\section*{Minimum drift transit time in a pinned photodiode}

\subsection*{Problem}

An electron drifts along a pinned photodiode from its far end, $x=0$, to the edge of the transfer gate, $x=L$. The electrostatic potential $\psi(x)$ rises by a total of $V$ along this path. The convention is $E=d\psi/dx>0$, so that $E$ is the magnitude of the field and the force on the electron points towards the gate. The field is static, diffusion is left out, and the electron moves at the local drift velocity
\begin{equation}
v(E)=\frac{\mu E}{1+\mu E/v_s},
\label{eq:v}
\end{equation}
with positive constants $\mu$ and $v_s$.

The model diode has $L=10~\mu$m and $V=1$~V. The mobility $\mu=1000$~cm$^2$/(V\,s) and the saturation velocity $v_s=100~\mu$m/ns are assumed parameters, and all times below are those of the model.

\begin{enumerate}
\item[(a)] Divide the path into two halves, each with a constant field. Find the transit time for any division of $V$ between them. [4 marks]
\item[(b)] Find the division that gives the shortest time. [3 marks]
\item[(c)] Evaluate the shortest time, and the time when the two drops differ by $0.6\,V$. [3 marks]
\item[(d)] Prove the corresponding bound for an arbitrary positive field profile. [4 marks]
\item[(e)] Compare the two-step field with a linear field that has the same extreme values. [3 marks]
\item[(f)] How unequal may the two drops be if the time is to exceed its minimum by at most 10\,\%? [3 marks]
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Two-step field.}
A single segment of constant field has $E=V/L$ and leaves nothing to vary. Two segments are therefore the fewest that can show a minimum. Let the drops be
\begin{equation}
V_1=\frac{V}{2}(1+s),\qquad V_2=\frac{V}{2}(1-s),\qquad -1<s<1 .
\label{eq:split}
\end{equation}
Their sum is $V$ and their difference is $sV$. Each half has length $L/2$, so the fields are
\begin{equation}
E_1=\frac{V}{L}(1+s),\qquad E_2=\frac{V}{L}(1-s).
\label{eq:fields}
\end{equation}
The reciprocal of (\ref{eq:v}) separates into two terms,
\begin{equation}
\frac{1}{v}=\frac{1}{\mu E}+\frac{1}{v_s},
\label{eq:recip}
\end{equation}
and the second does not depend on the field. Adding the times $(L/2)/v(E_1)$ and $(L/2)/v(E_2)$ gives
\begin{equation}
t(s)=\frac{L^2}{2\mu V}\left(\frac{1}{1+s}+\frac{1}{1-s}\right)+\frac{L}{v_s}
=\frac{L^2}{\mu V}\,\frac{1}{1-s^2}+\frac{L}{v_s}.
\label{eq:ts}
\end{equation}

\paragraph{(b) Shortest time.}
Since $0<1-s^2\le 1$, with the value 1 at $s=0$ alone,
\begin{equation}
t(s)\ge t_{\min}=\frac{L^2}{\mu V}+\frac{L}{v_s},
\label{eq:min}
\end{equation}
with equality if and only if $s=0$, that is, $E_1=E_2=V/L$. The excess is
\begin{equation}
t(s)-t_{\min}=\frac{L^2}{\mu V}\,\frac{s^2}{1-s^2}.
\label{eq:excess}
\end{equation}
It is even in $s$, so exchanging the two halves leaves the time unchanged. It diverges as $|s|\to1$, because the field in one half then tends to zero.

\paragraph{(c) Numbers.}
The two parts of the minimum are
\begin{equation}
t_\mu=\frac{L^2}{\mu V}=1~\mathrm{ns},\qquad
t_s=\frac{L}{v_s}=0.100~\mathrm{ns},
\label{eq:parts}
\end{equation}
and hence $t_{\min}=1.10$~ns, reached in the uniform field $V/L=0.100$~V/$\mu$m.

For $s=0.6$ the halves give:

\begin{center}
\begin{tabular}{lcccc}
\hline
Half & Drop (V) & Field (V/$\mu$m) & Velocity ($\mu$m/ns) & Time (ns)\\
\hline
First & 0.800 & 0.160 & 13.8 & 0.362\\
Second & 0.200 & 0.0400 & 3.85 & 1.30\\
\hline
\end{tabular}
\end{center}

The total is 1.66~ns, in agreement with (\ref{eq:ts}). The time lost in the weak half exceeds the time gained in the strong half.

\paragraph{(d) Arbitrary profile.}
Let $E(x)$ be piecewise continuous, with a positive lower bound on $0\le x\le L$, and let
\begin{equation}
\int_0^L E\,dx=V,\qquad E_0=\frac{V}{L}.
\label{eq:budget}
\end{equation}
By (\ref{eq:recip}) the transit time is
\begin{equation}
t=\int_0^L\frac{dx}{v(E)}=\frac{1}{\mu}\int_0^L\frac{dx}{E}+\frac{L}{v_s}.
\label{eq:tgen}
\end{equation}
Expanding a square and using (\ref{eq:budget}) gives
\begin{equation}
\int_0^L\frac{(E-E_0)^2}{E}\,dx
=V-2E_0L+E_0^2\int_0^L\frac{dx}{E}
=E_0^2\int_0^L\frac{dx}{E}-V .
\label{eq:square}
\end{equation}
Solve this for the integral of $1/E$, insert it in (\ref{eq:tgen}), and use $V/E_0^2=L^2/V$:
\begin{equation}
t=\frac{L^2}{\mu V}+\frac{L}{v_s}
+\frac{1}{\mu E_0^2}\int_0^L\frac{(E-E_0)^2}{E}\,dx .
\label{eq:exact}
\end{equation}
The last term is not negative. Therefore
\begin{equation}
t\ge\frac{L^2}{\mu V}+\frac{L}{v_s}.
\label{eq:bound}
\end{equation}
Equality requires $E=E_0$ at every point where $E$ is continuous, which is the uniform field.

The two-step model is a special case. There $(E-E_0)^2=s^2E_0^2$ in both halves, and the last term of (\ref{eq:exact}) becomes
\begin{equation}
\frac{s^2}{\mu}\,\frac{L}{2E_0}\left(\frac{1}{1+s}+\frac{1}{1-s}\right)
=\frac{L^2}{\mu V}\,\frac{s^2}{1-s^2},
\label{eq:check}
\end{equation}
which is (\ref{eq:excess}). The model thus has the same minimum and the same condition for equality as the general statement.

\paragraph{(e) Linear field.}
The profile
\begin{equation}
E(x)=E_0\left[1+s\left(\frac{2x}{L}-1\right)\right],\qquad 0<s<1,
\label{eq:lin}
\end{equation}
has mean $E_0$ and the extreme values $E_0(1\pm s)$ of the two-step field. With $u=x/L$, (\ref{eq:tgen}) gives
\begin{equation}
t_{\mathrm{lin}}=t_\mu\int_0^1\frac{du}{1+s(2u-1)}+t_s
=\frac{t_\mu}{2s}\ln\frac{1+s}{1-s}+t_s .
\label{eq:tlin}
\end{equation}
For $s=0.6$ the three profiles compare as follows:

\begin{center}
\begin{tabular}{lcc}
\hline
Field profile & Transit time (ns) & Excess over $t_{\min}$ (\%)\\
\hline
Uniform & 1.10 & 0\\
Linear & 1.26 & 14.1\\
Two-step & 1.66 & 51.1\\
\hline
\end{tabular}
\end{center}

Both non-uniform profiles lie above the bound. The linear one lies closer to it, since its field departs from $E_0$ by the full amount $sE_0$ at the two ends alone, whereas the two-step field does so everywhere.

The comparison of the two-step field with the linear field of the same extreme values $E_0(1\pm s)$ is plotted against $s$, with $L=10~\mu$m, $V=1$~V, $\mu=1000$~cm$^2$/(V\,s) and $v_s=100~\mu$m/ns held fixed. Both times approach $t_{\min}$ as $s$ tends to zero and rise with $s$, the two-step time more steeply.

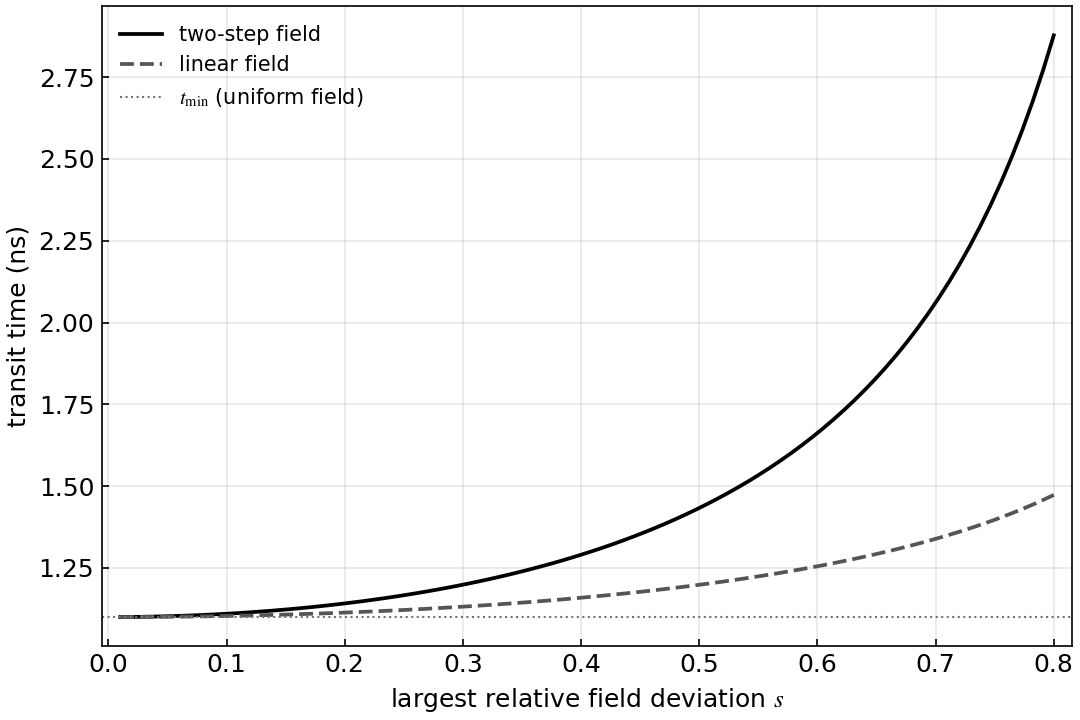

\paragraph{(f) Permitted inequality of the drops.}
Let $\eta$ be the permitted relative excess. From (\ref{eq:excess}), the condition $t(s)\le(1+\eta)t_{\min}$ reads
\begin{equation}
\frac{s^2}{1-s^2}\le r,\qquad
r=\eta\left(1+\frac{t_s}{t_\mu}\right)=\eta\left(1+\frac{\mu V}{Lv_s}\right).
\label{eq:r}
\end{equation}
The left side increases with $|s|$, so
\begin{equation}
|s|\le\sqrt{\frac{r}{1+r}}=0.315.
\label{eq:smax}
\end{equation}
At this limit the two halves carry 0.657~V and 0.343~V, and the transit time is 1.21~ns.